# Pure steady state of two transmons on a waveguide

## The general statement

I work in a finite-dimensional Hilbert space, with $\hbar=1$ and a time-independent Lindblad generator

$$\dot\rho=\mathcal L\rho=-iK\rho+i\rho K^\dagger+\sum_kL_k\rho L_k^\dagger,\qquad K=H-\frac i2\sum_kL_k^\dagger L_k .$$

For a normalised state $\psi$ I write $P=|\psi\rangle\langle\psi|$ and $Q=1-P$.

**Stationarity.** The state $\psi$ is stationary if and only if

$$L_k\psi=l_k\psi\ \text{ for all }k,\qquad K\psi=\lambda\psi .\tag{1}$$

Suppose $\mathcal LP=0$ and take any $\phi\perp\psi$. The element $\langle\phi|\mathcal LP|\phi\rangle=\sum_k|\langle\phi|L_k|\psi\rangle|^2$ vanishes, which gives the first condition. Then $\langle\phi|\mathcal LP|\psi\rangle=-i\langle\phi|K|\psi\rangle=0$ gives the second. Conversely, (1) implies $\operatorname{Im}\lambda=-\frac12\sum_k|l_k|^2$, so $\mathcal LP=(2\operatorname{Im}\lambda+\sum_k|l_k|^2)P=0$. Given the first condition, I may equally ask that $\psi$ be an eigenvector of $K+i\sum_kl_k^*L_k$, since the added term multiplies $\psi$ by a number.

**Uniqueness.** For stationary $\psi$ I have $QL_kP=QKP=0$. The block $\rho_Q=Q\rho Q$ therefore obeys a closed equation of the same form, with $QKQ$ and $QL_kQ$, and

$$\frac{d}{dt}\operatorname{Tr}\rho_Q=-\sum_k\langle\psi|L_k\rho_QL_k^\dagger|\psi\rangle\le0 .\tag{2}$$

A second steady state has a stationary block $\rho_Q\ne0$ with support $V\perp\psi$. By (2), $L_kV\perp\psi$. For $\phi$ orthogonal to both $\psi$ and $V$, the $\phi\phi$ element of the block equation gives $L_kV\perp\phi$, and the rest of that row then gives $KV\perp\phi$. Finally, $K=K^\dagger-i\sum_kL_k^\dagger L_k$ gives $\langle\psi|K|\chi\rangle=-i\sum_kl_k^*\langle\psi|L_k|\chi\rangle=0$ for $\chi\in V$. So $V$ is invariant under $K$ and all $L_k$. Conversely, a state supported on such a subspace stays there, and its long-time average is a second steady state.

Hence **$\psi$ is the unique steady state if and only if no nonzero subspace orthogonal to $\psi$ is invariant under $K$ and all $L_k$.** In particular, it is sufficient that no such subspace be invariant under all $L_k$.

When $\psi$ is unique, every long-time average equals $P$. Since $\operatorname{Tr}\rho_Q$ cannot increase, it tends to zero, and every initial state converges to $P$.

## Four levels and one jump operator

I model each transmon as a two-level system with $\sigma_j=|g\rangle\langle e|_j$ and $n_j=\sigma_j^\dagger\sigma_j$. Each alone decays at rate $\gamma>0$ into a waveguide at zero temperature. I assume the Markov and rotating-wave approximations and no other loss or dephasing.

I take the propagation phase between the transmons to be $2\pi$ at all frequencies involved. Drive and emission are then in phase at the two sites, and the waveguide exchange coupling, proportional to the sine of that phase, vanishes. In the frame of a drive with Rabi frequency $\Omega>0$,

$$H=(\Delta+\delta)n_1+(\Delta-\delta)n_2+\frac\Omega2(J+J^\dagger),\qquad L=\sqrt\gamma\,J,\qquad J=\sigma_1+\sigma_2 .$$

Here $\Delta\pm\delta$ are the transmon frequencies minus the drive frequency. I use the ordered basis

$$|G\rangle=|gg\rangle,\quad |S\rangle=\frac{|eg\rangle-|ge\rangle}{\sqrt2},\quad |T\rangle=\frac{|eg\rangle+|ge\rangle}{\sqrt2},\quad |E\rangle=|ee\rangle ,$$

where $S$ is the singlet. With $w=\Omega/\sqrt2$,

$$K=\begin{pmatrix}0&0&w&0\\0&\Delta&\delta&0\\w&\delta&\Delta-i\gamma&w\\0&0&w&2\Delta-i\gamma\end{pmatrix},\qquad L=\sqrt{2\gamma}\,\big(|G\rangle\langle T|+|T\rangle\langle E|\big).$$

## Solving the two conditions

Since $L^3=0$, the eigenvalue $l$ is zero. The first condition in (1) thus confines $\psi$ to the kernel of $L$, so $\psi=a|G\rangle+b|S\rangle$. On this vector,

$$K\psi=\Delta\,b\,|S\rangle+(wa+\delta b)|T\rangle .$$

The second condition requires $wa+\delta b=0$ and $\Delta\,ab=0$. For $\delta\ne0$ the former makes both amplitudes nonzero, so a pure steady state exists if and only if $\Delta=0$. With $N=\sqrt{w^2+\delta^2}$, the state and its singlet fidelity are

$$\psi=\frac{\delta|G\rangle-w|S\rangle}{N},\qquad F=|\langle S|\psi\rangle|^2=\frac{\Omega^2}{\Omega^2+2\delta^2}.\tag{3}$$

The levels $|1\rangle=G$ and $|2\rangle=S$ form a $\Lambda$ system with upper level $T$ and couplings $\Omega_1=w$, $\Omega_2=\delta$. Its two-photon resonance is $\Delta=0$, and (3) reads $\psi\propto\Omega_2|1\rangle-\Omega_1|2\rangle$. The level $E$ does not enter because the two amplitudes for reaching $T$ cancel.

To check (1) with a nonzero eigenvalue, I use the jump operator $A=L+i\Omega/\sqrt\gamma$. Its dissipator equals that of $L$ plus $-i\frac\Omega2[J+J^\dagger,\rho]$, so dropping the drive from $H$ leaves $\mathcal L$ unchanged. The same $\psi$ now has $l=i\Omega/\sqrt\gamma$ and $\lambda=-i\Omega^2/(2\gamma)=-\frac i2|l|^2$, as required.

## Is it unique?

At $\Delta=0$ the complement of $\psi$ is spanned by $T$, $E$ and

$$|B\rangle=\frac{w|G\rangle+\delta|S\rangle}{N}.$$

Because $L|B\rangle=0$, the line through $B$ is invariant under $L$. The sufficient test with jump operators alone is therefore inconclusive, and I need the test that includes $K$.

Any nonzero subspace invariant under the nilpotent $L$ contains a vector of its kernel. If the subspace is orthogonal to $\psi$, that vector is $B$. Invariance under $K$ adds $K|B\rangle=N|T\rangle$, and invariance under $L$ then adds $G$. But $\langle\psi|G\rangle=\delta/N$, so for $\delta\ne0$ no such subspace exists and $\psi$ is unique.

At $\delta=0$ the stationary state is the singlet itself, but the triplet space spanned by $G,T,E$ is invariant under both $K$ and $L$. For $\delta=\Delta=0$ I can write down another steady state: $\mathcal L$ is the dissipator of the invertible operator $A$, which annihilates $\rho\propto(A^\dagger A)^{-1}$. Since $K|S\rangle=\Delta|S\rangle+\delta|T\rangle$, the singlet is stationary only at $\delta=0$. It is thus never the unique steady state of this model.

## Preparation time in closed form

For $\Delta=0$ and $\delta\ne0$ I start in $G$ and define

$$\tau=\int_0^\infty\big(1-\langle\psi|\rho|\psi\rangle\big)\,dt=\operatorname{Tr}Y,\qquad Y=\int_0^\infty\rho_Q\,dt .$$

Every solution of the finite linear block equation decays, so the integral converges and the block generator is invertible. With $s=w/N$, the initial block is $s^2|B\rangle\langle B|$, and $QLQ=\sqrt{2\gamma}\,(s|B\rangle\langle T|+|T\rangle\langle E|)$.

I call the diagonal elements of $Y$ $y_B,y_T,y_E$ and set $Y_{BT}=iu$, $Y_{TE}=iv$, $Y_{BE}=z$, with $u,v,z$ real. Integrating the block equation over time gives

$$\begin{aligned}2Nu-2\gamma s^2y_T&=s^2, & N(y_B-y_T)+wz&=\gamma(u-2sv),\\ Nu-wv&=\gamma(y_T-y_E), & w(y_T-y_E)-Nz&=2\gamma v,\\ wv&=\gamma y_E, & Nv-wu&=\gamma z .\end{aligned}$$

The left column fixes $y_T$ and gives $u=\gamma y_T/N$ and $v=\gamma y_E/w$. The right column then gives $z=Ny_E/w-wy_T/N$ and the other populations:

$$y_T=\frac{w^2}{2\gamma\delta^2},\qquad y_E=\frac{2w^2y_T}{N^2+w^2+2\gamma^2},\qquad y_B=\Big(1+\frac{w^2+\gamma^2}{N^2}\Big)y_T-\Big(1+\frac{2\gamma^2}{N^2}\Big)y_E .$$

Their sum is

$$\tau=\frac{w^2}{2\gamma\delta^2}\left[2+\frac{w^2+\gamma^2}{N^2}-\frac{4\gamma^2w^2}{N^2(N^2+w^2+2\gamma^2)}\right].\tag{4}$$

Since $Y$ is positive semidefinite, $\tau\ge y_T=F/[2\gamma(1-F)]$. At fixed $\gamma$ the preparation time therefore diverges as $F\to1$, the limit in which the triplet space becomes invariant.

## Numbers

I assume the model parameters $\gamma/2\pi=$ 10 MHz and $w/2\pi=$ 15 MHz, so that $\Omega/2\pi=$ 21.2 MHz. The assumed values of $\delta/2\pi$ are 5, 2 and 1 MHz.

For comparison I use the full $16\times16$ Liouvillian. I solve $\mathcal L\rho=0$ with $\operatorname{Tr}\rho=1$ for the singlet population. I also solve $\mathcal LZ=P-|G\rangle\langle G|$ with $\operatorname{Tr}Z=0$, which gives $Z=\int_0^\infty(\rho-P)\,dt$ and $\tau=-\langle\psi|Z|\psi\rangle$.

| assumed $\delta/2\pi$ (MHz) | $F$ from (3) | $F$, full Liouvillian | $\tau$ from (4) (ns) | $\tau$, full Liouvillian (ns) |
|---|---|---|---|---|
| 5 | 0.9000 | 0.9000 | 198.1 | 198.1 |
| 2 | 0.9825 | 0.9825 | 1262 | 1262 |
| 1 | 0.9956 | 0.9956 | 5061 | 5061 |

In each row the steady-state equations have a single solution, with $\operatorname{Tr}\rho^2=1$, as the two criteria predict.

The preparation time climbs as $1/(1-F)$ at high fidelity, where it stays a factor of 2.8 above the lower bound $F/[2\gamma(1-F)]$. I plot (4) and this bound against the infidelity $1-F$, which I vary through $\delta$ at $\Delta=0$, $\gamma/2\pi=$ 10 MHz and $w/2\pi=$ 15 MHz. The points are the three full-Liouvillian results from the table.

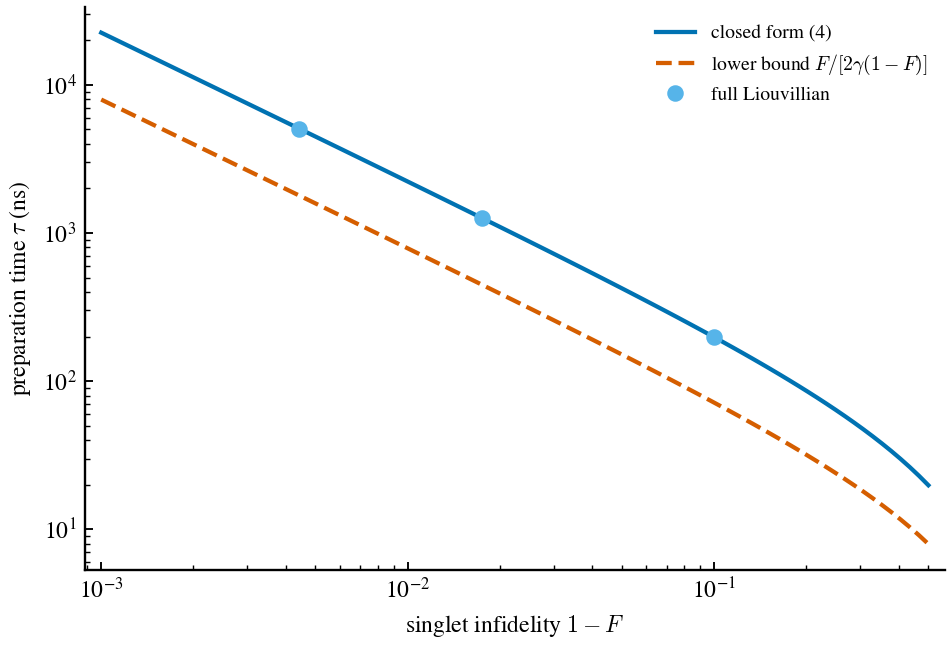

Finally I break two-photon resonance in the middle row with an assumed $\Delta/2\pi=$ 1 MHz. The kernel of $L$ is unchanged, but it no longer contains an eigenvector of $K$, so (1) excludes a pure steady state. The full Liouvillian gives a mixed one, with purity $\operatorname{Tr}\rho^2=$ 0.928 and singlet population 0.945.